Aluminium enrichment and the composition floor in AlGaN grown at low ammonia flow

1. The model and its premises

AlₓGa₁₋ₓN grows in steady state. Aluminium atoms arrive at rate A and all stay. Gallium atoms arrive at rate B, and gallium leaves the surface at rate D(1−x). All rates count atoms per metal site of the surface per second, so their unit is s⁻¹, and the net rate is the number of metal layers added per second. The surface has the composition of the film, nitrogen supply matches the metal that stays, and no metal droplets form.

The factor 1−x and the effect of ammonia follow from the reaction

GaN(solid) + (3/2) H₂ ⇌ Ga(gas) + NH₃.

Let it be in equilibrium at the surface, with ideal gases and an ideal solid solution in which GaN has activity 1−x. With equilibrium constant K and standard pressure p°,

p(Ga) = K (1−x) p(H₂)^(3/2) (p°)^(1/2) / p(NH₃).

If gallium vapour leaves in proportion to p(Ga) and none returns, the loss is D(1−x) with D ∝ 1/p(NH₃). Temperature, total pressure, total flow and hydrogen pressure are held fixed, with nitrogen gas making up the balance. The ammonia pressure at the surface is taken as proportional to the ammonia flow. Let φ be that flow divided by a reference flow. Then

D = D₁/φ,

where D₁ is the removal coefficient at the reference flow. A and B are taken as independent of φ.

2. Solving the balance

The net growth rate is G = A + B − D(1−x). All aluminium stays, so xG = A, which gives

D x² + (A + B − D) x − A = 0.

At x = 0 the left side is −A, and at x = 1 it is B. One root therefore lies between 0 and 1. The product of the roots, −A/D, is negative, so the other root is negative and is discarded:

x = [D − A − B + S]/(2D), S = √((A + B − D)² + 4AD).

The gallium balance reads B = (1−x)(D + G), hence

1 − x = B/(D + G).

Since G = A/x is positive for A > 0, 1−x is smaller than B/D. Every growing film thus obeys x > 1 − B/D. This bound is a positive composition when D > B.

3. Dimensional analysis

Three rates with one common unit form two independent ratios, so x depends on A/B and D/B alone. Multiplying A, B and D by one factor leaves x unchanged and multiplies G by that factor.

This gives a process rule. Halving both metal arrivals at fixed ammonia flow changes x exactly as halving the ammonia flow at fixed arrivals does, because both double D/A and D/B. Lowering both metal arrivals in the same proportion therefore enriches the film in aluminium.

A second useful pair is the arrival composition x₀ = A/(A+B) and the loss ratio δ = D/(A+B). The balance becomes

x = x₀ + δ x(1−x),

so the film is richer in aluminium than the arriving metal whenever D > 0.

4. Small and large removal D

For small δ, put x = x₀ on the right side, then repeat with the improved value:

x = x₀ + x₀(1−x₀)δ + x₀(1−x₀)(1−2x₀)δ² + …

For large D, write the gallium balance as 1−x = B/[A + B + D − D(1−x)]. To leading order D(1−x) = B, and inserting this gives

x = 1 − B/D + AB/D² + …

The two series meet at D = A + B. To see this, write S² = D² + 2D(A−B) + (A+B)². It vanishes at the complex values D = B − A ± 2i√(AB), whose modulus is A + B. A power series converges up to the nearest singular point, so the first series holds for D < A+B and the second for D > A+B. At D = A+B the solution is x = √(A/D).

The width of the crossover follows from the variable u = (D − A − B)/(2√(AD)), which turns the solution into

x = √(A/D) [u + √(1+u²)], G = √(AD) [√(1+u²) − u].

Take |u| = 1 as the edges of the crossover. Solving the resulting quadratic for √D gives

D± = (√(2·A + B) ± √A)².

For A ≪ B these edges approach B ± 2√(AB), so the crossover narrows as √A.

5. Small and large aluminium arrival A

The limit A → 0 at fixed B and D has three cases.

Case D < B. Gallium arrival exceeds the largest possible loss:
x = A/(B−D) − A²B/(B−D)³ + …, G → B − D.
The aluminium fraction vanishes in proportion to A.

Case D = B. The balance is D x² + A x − A = 0, so
x = √(A/D) − A/(2D) + …, G = √(AD) + A/2 + …
Reducing A a hundredfold reduces the leading term of x tenfold.

Case D > B. Here S → D − B, and
x = 1 − B/D + AB/[D(D−B)] + …, G = AD/(D−B) + …
The composition tends to the floor 1 − B/D while the growth rate tends to zero. The floor is a limit of ever slower growth: at A = 0 the relation xG = A with x > 0 gives G = 0, and no film grows.

For large A, the gallium balance gives

x = 1 − B/A + B(B+D)/A² + …

The removal coefficient first enters in the second correction.

The ranges follow from the factors

S² = [A + (√D−√B)²] [A + (√D+√B)²].

The small-A series converges for A < (√D−√B)², and the large-A series for A > (√D+√B)². The first range shrinks to nothing at D = B, where the square-root law replaces the power series.

6. Small and large gallium arrival B

For small B, the gallium balance gives

x = 1 − B/(A+D) + AB²/(A+D)³ + …

To first order in B, removal lowers the gallium fraction as if the aluminium arrival were A + D. For large B,

x = A/B + A(D−A)/B² + …

As a function of B, S² vanishes at B = D − A ± 2i√(AD), with modulus A + D. The two series therefore meet at B = A + D.

7. Numbers for low ammonia flow

The model system has assumed arrival rates A = 0.2 s⁻¹ and B = 1.0 s⁻¹, and an assumed removal coefficient D₁ = 0.1 s⁻¹ at the reference flow. The arrival composition is x₀ = 0.167. All results below belong to this model.

The boundaries on the flow scale are:

Positive floor (D > B): φ below 0.100
Meeting point of the two series (D = A+B): φ = 0.0833
Crossover (|u| ≤ 1): φ from 0.0376 to 0.185

Flow scan at fixed A and B:

φ | D in s⁻¹ | x | G in s⁻¹
1 | 0.100 | 0.179 | 1.12
0.3 | 0.333 | 0.213 | 0.938
0.1 | 1 | 0.358 | 0.558
0.05 | 2 | 0.574 | 0.348
0.02 | 5 | 0.809 | 0.247

At φ = 1 the small-D series through δ² gives x = 0.1789, against 0.1789 from the full solution. At φ = 0.02 the large-D series through 1/D² gives 0.8080, against 0.8094.

Now hold φ = 0.05, so that D = 2 s⁻¹ and the floor is 0.500, and reduce the aluminium arrival. The fourth column is the floor plus its correction linear in A.

A in s⁻¹ | x₀ | x | floor + correction | G in s⁻¹
0.2 | 0.167 | 0.574 | 0.600 | 0.348
0.02 | 0.0196 | 0.510 | 0.510 | 0.0392
0.002 | 0.00200 | 0.501 | 0.501 | 0.00399

The small-A series converges below A = 0.172 s⁻¹. The first row lies above this boundary and the other two lie below it. Cutting the aluminium arrival thus brings the film to the floor, and the growth rate pays for it.

The aluminium fraction x of the film is plotted against the aluminium arrival rate A for four relative ammonia flows φ, together with the arrival composition x₀, at fixed B = 1.0 s⁻¹ and D₁ = 0.1 s⁻¹. Towards small A the curves for φ = 0.02 and φ = 0.05 level off at their floors, 0.80 and 0.50, while those for φ = 0.1, where D = B, and φ = 0.3 fall towards zero. All four film curves lie above x₀, and they approach one another at large A, where removal matters little.

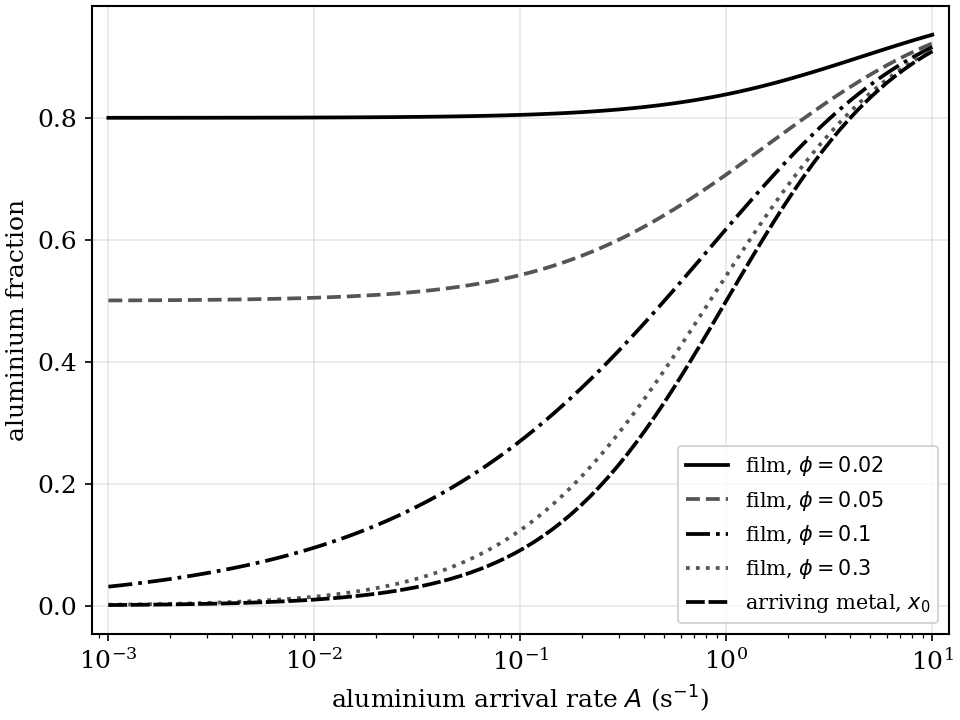

8. Sensitivity and recipe choice

Differentiating the quadratic gives

∂x/∂A = (1−x)/S, ∂x/∂B = −x/S, ∂x/∂D = x(1−x)/S.

With D = D₁/φ, the response to ammonia flow is

dx/d(ln φ) = −D x(1−x)/S.

For the first row of the second table this slope is −0.327. To first order, a small fractional fall in ammonia flow raises x by 0.327 times that fraction.

For a target composition x, the balance can be solved for either remaining control:

B = (1−x)(A/x + D) at fixed A and D,
D = (A + B − A/x)/(1−x) at fixed A and B, for x > x₀.

Take the target x = 0.3, which lies below the floor at φ = 0.05 and B = 1.0 s⁻¹. No positive aluminium arrival reaches it there. Two changes do, each with A = 0.2 s⁻¹:

Keep φ = 0.05 and raise the gallium arrival to B = 1.87 s⁻¹.
Keep B = 1.0 s⁻¹ and raise the relative ammonia flow to φ = 0.131.

Both give the same growth rate, G = A/x = 0.667 s⁻¹, because the aluminium arrival and the film composition are the same. The first change outweighs the gallium loss with more supply; the second reduces the loss coefficient itself.